# False accepts and false rejects at a leakage limit: a triangular model

## Quantities and conventions

Let $I$ be the true leakage current of a device and $I_0$ a fixed reference current. The log-scale value is $X=\log_{10}(I/I_0)$, in decades, with probability density $f$. The tester reports

$$Y=X+sZ,$$

where $Z$ is a standard normal variable independent of $X$, and $s>0$ is the error standard deviation in decades. On the current scale the error is the factor $10^{sZ}$.

A device is good if $X\le U$ and is accepted if $Y\le U$. The two misclassification probabilities are joint probabilities, taken over all tested devices:

$$P_A=P(X>U,\;Y\le U),\qquad P_R=P(X\le U,\;Y>U).$$

$P_A$ is the false-accept probability and $P_R$ the false-reject probability. The small-noise law states

$$P_A=\frac{s f(U)}{\sqrt{2\pi}}+\frac{s^2f'(U)}{4}+O(s^3),\qquad
P_R=\frac{s f(U)}{\sqrt{2\pi}}-\frac{s^2f'(U)}{4}+O(s^3).$$

A density that is a single straight line between its two ends gives both terms, together with a closed form for everything that is left over.

## The model

Take the right triangle

$$f(x)=m(L-x)\quad(0\le x\le L),\qquad m=\frac{2}{L^2},$$

and $f=0$ elsewhere. Its area is 1 and its skewness is $2\sqrt2/5$, so the distribution is skewed towards high leakage on the log scale. Place the limit inside, $0<U<L$, and write $b=L-U$. Then

$$f(U)=mb,\qquad f'(U)=-m.$$

## Two normal integrals

Let $\varphi$ be the standard normal density and $Q(t)=P(Z>t)$. For $c\ge0$ define

$$G_1(c)=\int_c^\infty (z-c)\varphi(z)\,dz=\varphi(c)-cQ(c),$$

$$G_2(c)=\int_c^\infty (z-c)^2\varphi(z)\,dz=(1+c^2)Q(c)-c\varphi(c).$$

Writing $Q(t)$ as an integral of $\varphi$ and exchanging the order of integration gives

$$\int_c^\infty Q(t)\,dt=G_1(c),\qquad \int_c^\infty (t-c)Q(t)\,dt=\tfrac12G_2(c).$$

At $c=0$ the values are $G_1(0)=1/\sqrt{2\pi}$ and $G_2(0)=1/2$. These produce the two coefficients of the law.

## Exact solution

**False accepts.** A bad device at distance $v=X-U>0$ above the limit is accepted with probability $Q(v/s)$. Hence

$$P_A=\int_0^b m(b-v)\,Q(v/s)\,dv.$$

Extend the integral to infinity and subtract the added part. On $v>b$ the integrand contains $-m(v-b)$, so the subtraction adds a positive term. With $\beta=b/s$,

$$P_A=\frac{s\,mb}{\sqrt{2\pi}}-\frac{m s^2}{4}+R_A,\qquad R_A=\frac{m s^2}{2}G_2(\beta).$$

**False rejects.** A good device at distance $v=U-X\ge0$ below the limit is rejected with probability $Q(v/s)$, and the density there is $m(b+v)$:

$$P_R=\int_0^U m(b+v)\,Q(v/s)\,dv.$$

For the part beyond $v=U$, write $m(b+v)=mL+m(v-U)$. With $\alpha=U/s$,

$$P_R=\frac{s\,mb}{\sqrt{2\pi}}+\frac{m s^2}{4}-R_R,\qquad R_R=mL\,s\,G_1(\alpha)+\frac{m s^2}{2}G_2(\alpha).$$

Since $mb=f(U)$ and $-m=f'(U)$, the first two terms in each result are the law, with its signs.

**Size of the remainders.** Put $z=c+w$ with $w\ge0$. Then $\varphi(c+w)\le e^{-c^2/2}\varphi(w)$, and therefore

$$G_1(c)\le \frac{e^{-c^2/2}}{\sqrt{2\pi}},\qquad G_2(c)\le\frac{e^{-c^2/2}}{2}.$$

With $U$ and $L$ fixed, $\alpha$ and $\beta$ grow as $1/s$. Both remainders thus vanish faster than any power of $s$ as $s\to0$. The model has no $s^3$ term, nor any higher power.

## Numbers

Let the limit be 100 $I_0$. The model's leakage runs from $I_0$ to an assumed maximum of 1000 $I_0$. This gives $U=$ 2 and $L=$ 3 decades, $f(U)=$ 0.222 per decade and $f'(U)=$ −0.222 per decade squared. The true fraction of bad devices is $b^2/L^2=$ 11.1 %.

The table uses three assumed values of $s$. "Law" is the sum of the two terms; "exact minus law" is $R_A$ for false accepts and $-R_R$ for false rejects.

| $s$ (decades) | Error type | Law | Exact minus law | Exact |
|---|---|---|---|---|
| 0.1 | false accept | 0.0083098 | 1.61 × 10⁻²⁸ | 0.0083098 |
| 0.1 | false reject | 0.0094209 | −9.15 × 10⁻⁹² | 0.0094209 |
| 0.25 | false accept | 0.018691 | 2.15 × 10⁻⁸ | 0.018691 |
| 0.25 | false reject | 0.025636 | −1.27 × 10⁻¹⁷ | 0.025636 |
| 0.5 | false accept | 0.030438 | 1.60 × 10⁻⁴ | 0.030598 |
| 0.5 | false reject | 0.058216 | −2.47 × 10⁻⁶ | 0.058213 |

At $s=$ 0.5 decades the upper end of the density lies $\beta=$ 2 error standard deviations above the limit, and $R_A$ is 0.524 % of the exact false-accept probability.

Extending the two error integrals to infinity separates the law from the remainders $R_A$ and $R_R$; the figure shows the exact probabilities, the law and its first-order term against $s$, with $U=$ 2 and $L=$ 3 decades held fixed. The second-order term moves false rejects above the common first-order line and false accepts below it. Towards large $s$ the remainders become visible: the exact false-accept curve rises above its law, and the exact false-reject curve falls below its own.

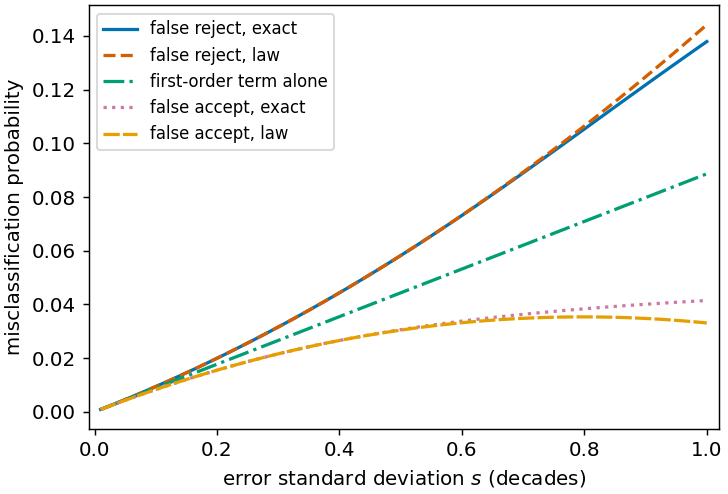

## Comparison with the general statement

Now let $f$ be any probability density that is twice continuously differentiable on $[U-\delta,U+\delta]$ for some $\delta>0$, with $|f''|\le K$ there. The false-accept probability is

$$P_A=\int_0^\infty f(U+v)\,Q(v/s)\,dv.$$

Three steps lead to the law.

1. **Drop the far part.** Devices with $v>\delta$ contribute at most $Q(\delta/s)$, because $Q$ decreases and $f$ has total area 1.
2. **Use the tangent line.** For $0\le v\le\delta$, Taylor's theorem gives $f(U+v)=f(U)+f'(U)v+r(v)$ with $|r(v)|\le Kv^2/2$. Since $\int_0^\infty t^2Q(t)\,dt=2/(3\sqrt{2\pi})$, the term $r$ contributes at most $Ks^3/(3\sqrt{2\pi})$ in magnitude.
3. **Extend the line to infinity.** The added part is a combination of $G_1(\delta/s)$ and $G_2(\delta/s)$, which vanishes faster than any power of $s$.

The integrals at $c=0$ then give the two terms for $P_A$. For $P_R$ the density is $f(U-v)$, so the linear term changes sign and the same bounds apply.

In the triangular model, choose $\delta$ smaller than both $U$ and $b$. The density is straight on that interval, so $K=0$ and the cubic bound is zero. What remains comes from the ends of the density: the corner at $x=L$ gives $R_A$, and the end at $x=0$ gives $R_R$.

## What the second term does to the reject rate

The measured reject fraction is the true bad fraction, less the false accepts, plus the false rejects:

$$P(Y>U)=P(X>U)+P_R-P_A=P(X>U)-\frac{s^2f'(U)}{2}+O(s^3).$$

The first-order terms cancel. On a falling density, $f'(U)<0$, the second-order term raises the measured reject fraction. In the model at $s=$ 0.25 decades, the true bad fraction of 11.1 % is measured as 11.8 %.

The fraction of bad devices among the accepted ones is the conditional probability $P_A/P(Y\le U)$. At the same $s$ it is 2.12 %, while $P_A$ itself is 1.87 % of all tested devices.

The choice of logarithm does not affect these probabilities. If $x$ is replaced by $kx$ with $k>0$, then $s$ becomes $ks$, $f$ becomes $f/k$ and $f'$ becomes $f'/k^2$. The products $s f(U)$ and $s^2f'(U)$ are unchanged, provided that the error and the density are expressed on the same log scale.